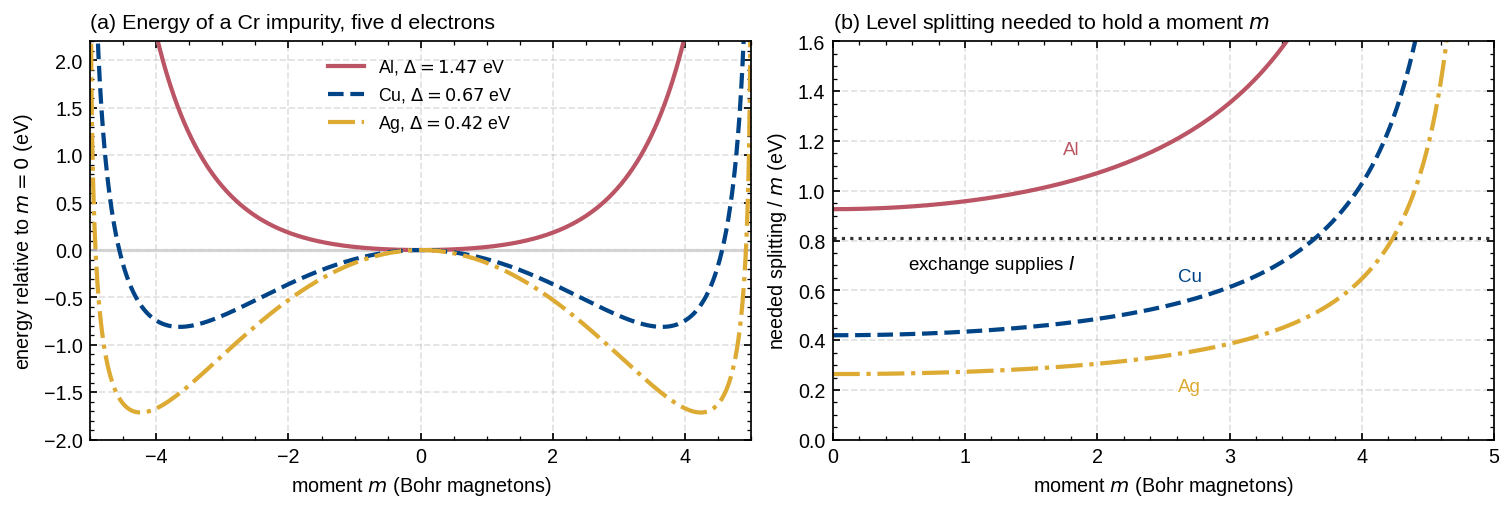

**Examiner:** This is a mean-field model of Cr with a Lorentzian d level of half-width $\Delta$. Start from copper and broaden the level, keeping five d electrons and the exchange parameter $I$ fixed. When does the moment disappear?

**Student:** At once. Where the dashed curve in (b) meets the dotted line, exchange only just supplies the splitting needed.

**Examiner:** Raise the dashed curve slightly. Does it still meet the line?

**Student:** Yes, further left. So the moment shrinks, and vanishes only when the curve's left end reaches the line.

**Examiner:** At what width?

**Student:** At fixed spin occupations, the Lorentzian level positions scale with $\Delta$, so the whole curve does too. I divide the dotted line's height by that of the left end and multiply by 0.67 eV: about 1.3 eV.

**Examiner:** And to leave two Bohr magnetons?

**Student:** The same ratio, taken above $m=2$, gives about 1.1 eV. So the last two Bohr magnetons go within roughly 0.2 eV of broadening. The onset is continuous but steep, because the curve starts out flat.

**Examiner:** Is aluminium then safely nonmagnetic?

**Student:** No, marginal. Its width is only slightly above the threshold, and the filling was imposed, not found self-consistently.